\section*{Problem: noise floor of a cooled polysilicon pixel}

A model imager for crystal diffraction has one polysilicon amplifier transistor per pixel. Signal charge $Q$ sits on the gate node of total capacitance $C_p$. The transistor has transconductance $g_m$, and its output current is integrated for a time $T$. The channel noise current is Gaussian and white, with one-sided spectral density $4k_B\Theta\gamma g_m$ at temperature $\Theta$. The readout adds an independent Gaussian charge error whose variance does not depend on $T$. Reset noise and flicker noise are excluded from the model.

The data below were made for this exercise and rounded as readings are. Charge variances are in units of $Q_0^2$, where $Q_0=1000\,e$ and $e$ is the elementary charge.

\begin{center}
\begin{tabular}{ccc}
$T_i$ ($\mu$s) & charge gain $G_i$ & output variance $V_i$ ($Q_0^2$)\\
\hline
10 & 50.3 & 15.5\\
20 & 99.2 & 26.4\\
40 & 202 & 49.9\\
80 & 399 & 94.2
\end{tabular}
\end{center}

\begin{itemize}
\item Each gain was found by injecting a known charge on the floating node. Its relative standard uncertainty is $r=1\,\%$, rounding included.
\item Each $V_i$ is the sample variance of $N=10001$ independent integrations with the gate held at fixed bias. It is rounded to steps of $h=0.1$.
\item A gate step of 0.1 V, taken as free of error, changes the current by $0.405\pm0.008$ $\mu$A. The response is linear over this step.
\item The temperature is $\Theta=220\pm2$ K throughout.
\end{itemize}

Errors of different readings are independent, and every $\pm$ denotes one standard uncertainty. Find $C_p$, $\gamma$, the readout noise and the thermal-noise floor at $T=40$ $\mu$s, with their uncertainties.

\section*{Solution}

\subsection*{(a) Model equations}

The charge $Q$ shifts the gate voltage by $Q/C_p$ and the current by $g_mQ/C_p$. Integration for $T$ gives an output charge $GQ$ with
\begin{equation}
G=aT,\qquad a=\frac{g_m}{C_p}.
\end{equation}
Integration over a window $T$ weights the noise density at frequency $f$ by $T^2\sin^2(\pi fT)/(\pi fT)^2$. With $x=\pi fT$, the output charge variance from the channel is
\begin{equation}
4k_B\Theta\gamma g_m\,\frac{T}{\pi}\int_0^\infty\frac{\sin^2x}{x^2}\,dx
=2k_B\Theta\gamma g_mT ,
\end{equation}
because the integral equals $\pi/2$. Division by $G^2$ refers it to the input:
\begin{equation}
q_n^2=\frac{2k_B\Theta\gamma g_mT}{G^2}=\frac{2\gamma k_B\Theta C_p}{G}.
\end{equation}
The measured output variance, in units of $Q_0^2$, is therefore a straight line in $T$:
\begin{equation}
V=B+sT,\qquad s=\frac{2k_B\Theta\gamma g_m}{Q_0^2},
\end{equation}
where $B$ is the readout variance.

The gains and variances alone do not separate $\gamma$ from $C_p$. Replacing $(g_m,C_p,\gamma)$ by $(\lambda g_m,\lambda C_p,\gamma/\lambda)$ leaves $a$ and $s$ unchanged for any $\lambda>0$. The gate-step reading removes this freedom.

\subsection*{(b) Gain slope and transconductance}

Each ratio $G_i/T_i$ estimates $a$ with the same relative uncertainty $r$, so the four ratios are averaged with equal weight:
\begin{equation}
a=\frac14\sum_{i=1}^4\frac{G_i}{T_i}=5.01\ \mu\mathrm{s}^{-1},\qquad
\varepsilon_a=\frac r2=0.50\,\%.
\end{equation}
Here $\varepsilon$ denotes a relative standard uncertainty. Each ratio lies within $2r$ of the mean in relative terms. The gate step gives
\begin{equation}
g_m=\frac{\Delta I}{\Delta V_g}=4.05\ \mu\mathrm{A/V},\qquad
\varepsilon_g=2.0\,\%.
\end{equation}

\subsection*{(c) Noise line}

For Gaussian records of true variance $\sigma^2$, the quantity $(N-1)V/\sigma^2$ is a sum of $N-1$ squared independent unit normals. Each square has variance 2, so the relative variance of $V$ is $2/(N-1)$. A rounding error spread evenly over a step $h$ has variance $h^2/12$. With the reading $V_i$ inserted for the unknown true variance,
\begin{equation}
u_i^2=\frac{2V_i^2}{N-1}+\frac{h^2}{12}.
\end{equation}
An unweighted least-squares line is linear in the readings. With $\bar T$ the mean of the $T_i$,
\begin{equation}
s=\sum_i c_iV_i,\quad c_i=\frac{T_i-\bar T}{\sum_j(T_j-\bar T)^2},\qquad
B=\sum_i d_iV_i,\quad d_i=\frac14-\bar T c_i .
\end{equation}
Independent errors then carry through as
\begin{equation}
u_s^2=\sum_i c_i^2u_i^2,\qquad u_B^2=\sum_i d_i^2u_i^2 .
\end{equation}
The results are
\begin{equation}
s=1.127\pm0.020\ Q_0^2/\mu\mathrm{s},\qquad
B=4.24\pm0.49\ Q_0^2 .
\end{equation}
Each reading lies within $2u_i$ of the line. The readout noise is $\sqrt B\,Q_0$, and to first order its uncertainty is $u_BQ_0/(2\sqrt B)$. This gives $2060\pm120$ electrons r.m.s. at the output.

\subsection*{(d) Capacitance and noise factor}

Inverting the model equations gives
\begin{equation}
C_p=\frac{g_m}{a}=0.809\pm0.016\ \mathrm{pF},\qquad
\gamma=\frac{Q_0^2s}{2k_B\Theta g_m}=1.18\pm0.03.
\end{equation}
The uncertainties follow from the first-order logarithmic changes
\begin{equation}
\delta\ln C_p=\delta\ln g_m-\delta\ln a,\qquad
\delta\ln\gamma=\delta\ln s-\delta\ln g_m-\delta\ln\Theta .
\end{equation}
Squaring and averaging, with independent errors on the right-hand sides,
\begin{equation}
\varepsilon_C^2=\varepsilon_g^2+\varepsilon_a^2,\qquad
\varepsilon_\gamma^2=\varepsilon_s^2+\varepsilon_g^2+\varepsilon_\Theta^2 .
\end{equation}
The product of the two changes averages to $-\varepsilon_g^2$, since $g_m$ enters both with opposite signs. The correlation coefficient is
\begin{equation}
\rho_{C\gamma}=-\frac{\varepsilon_g^2}{\varepsilon_C\,\varepsilon_\gamma}=-0.68.
\end{equation}
A reading of $g_m$ that is too high makes $C_p$ too large and $\gamma$ too small.

\subsection*{(e) Thermal-noise floor}

Inserting the inferred $C_p$ and $\gamma$ into the expression for $q_n^2$, with $G=aT$, cancels both $g_m$ and $\Theta$:
\begin{equation}
q_n^2=\frac{2\gamma k_B\Theta C_p}{aT}=\frac{Q_0^2s}{a^2T}.
\end{equation}
At $T=40$ $\mu$s the fitted gain is $G=200$. The relative uncertainty of $q_n$ is half that of $q_n^2$:
\begin{equation}
\frac{q_n}{e}=33.5\pm0.3\ \text{electrons r.m.s.},\qquad
\frac{u(q_n)}{q_n}=\frac12\sqrt{\varepsilon_s^2+4\varepsilon_a^2}.
\end{equation}
Treating $\gamma$, $\Theta$, $C_p$ and $a$ as independent would instead give
\begin{equation}
\frac12\sqrt{\varepsilon_\gamma^2+\varepsilon_\Theta^2+\varepsilon_C^2+\varepsilon_a^2}
=\frac12\sqrt{\varepsilon_s^2+2\varepsilon_a^2+2\varepsilon_g^2+2\varepsilon_\Theta^2}.
\end{equation}
For these data that is 1.8\,\%, against the correct 1.0\,\%. The difference comes from the dropped correlations.

The readout noise, divided by the same gain, corresponds to 10.3 electrons r.m.s. at the input. It is independent of the channel noise, so the two add in quadrature to 35.1 electrons r.m.s.

The thermal and readout contributions cross at $T=B/s=3.8$ $\mu$s, which is an extrapolation below the shortest measured integration time. The plot shows both contributions and their quadrature sum, referred to the input, against $T$ with the fitted $a$, $s$ and $B$ held fixed; the points are $\sqrt{V_i}\,Q_0/(eG_i)$ from the readings. Beyond the crossing the thermal part, falling as $T^{-1/2}$, exceeds the readout part, which falls as $T^{-1}$.

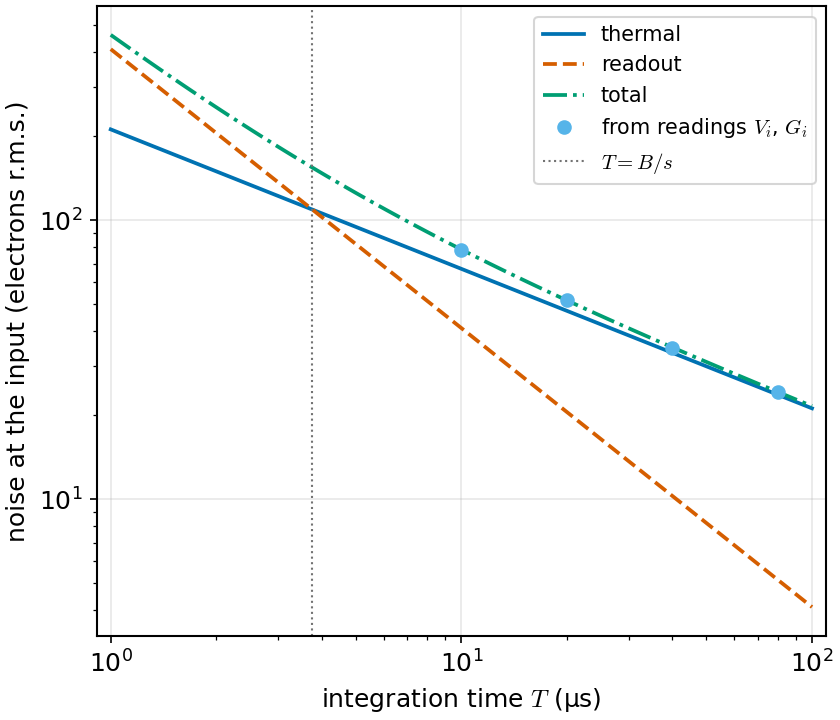

\subsection*{Answers}

\begin{center}
\begin{tabular}{ll}
Node capacitance $C_p$ & $0.809\pm0.016$ pF\\
Channel noise factor $\gamma$ & $1.18\pm0.03$\\
Readout noise at the output & $2060\pm120$ electrons r.m.s.\\
Thermal floor at the input, $T=40$ $\mu$s & $33.5\pm0.3$ electrons r.m.s.
\end{tabular}
\end{center}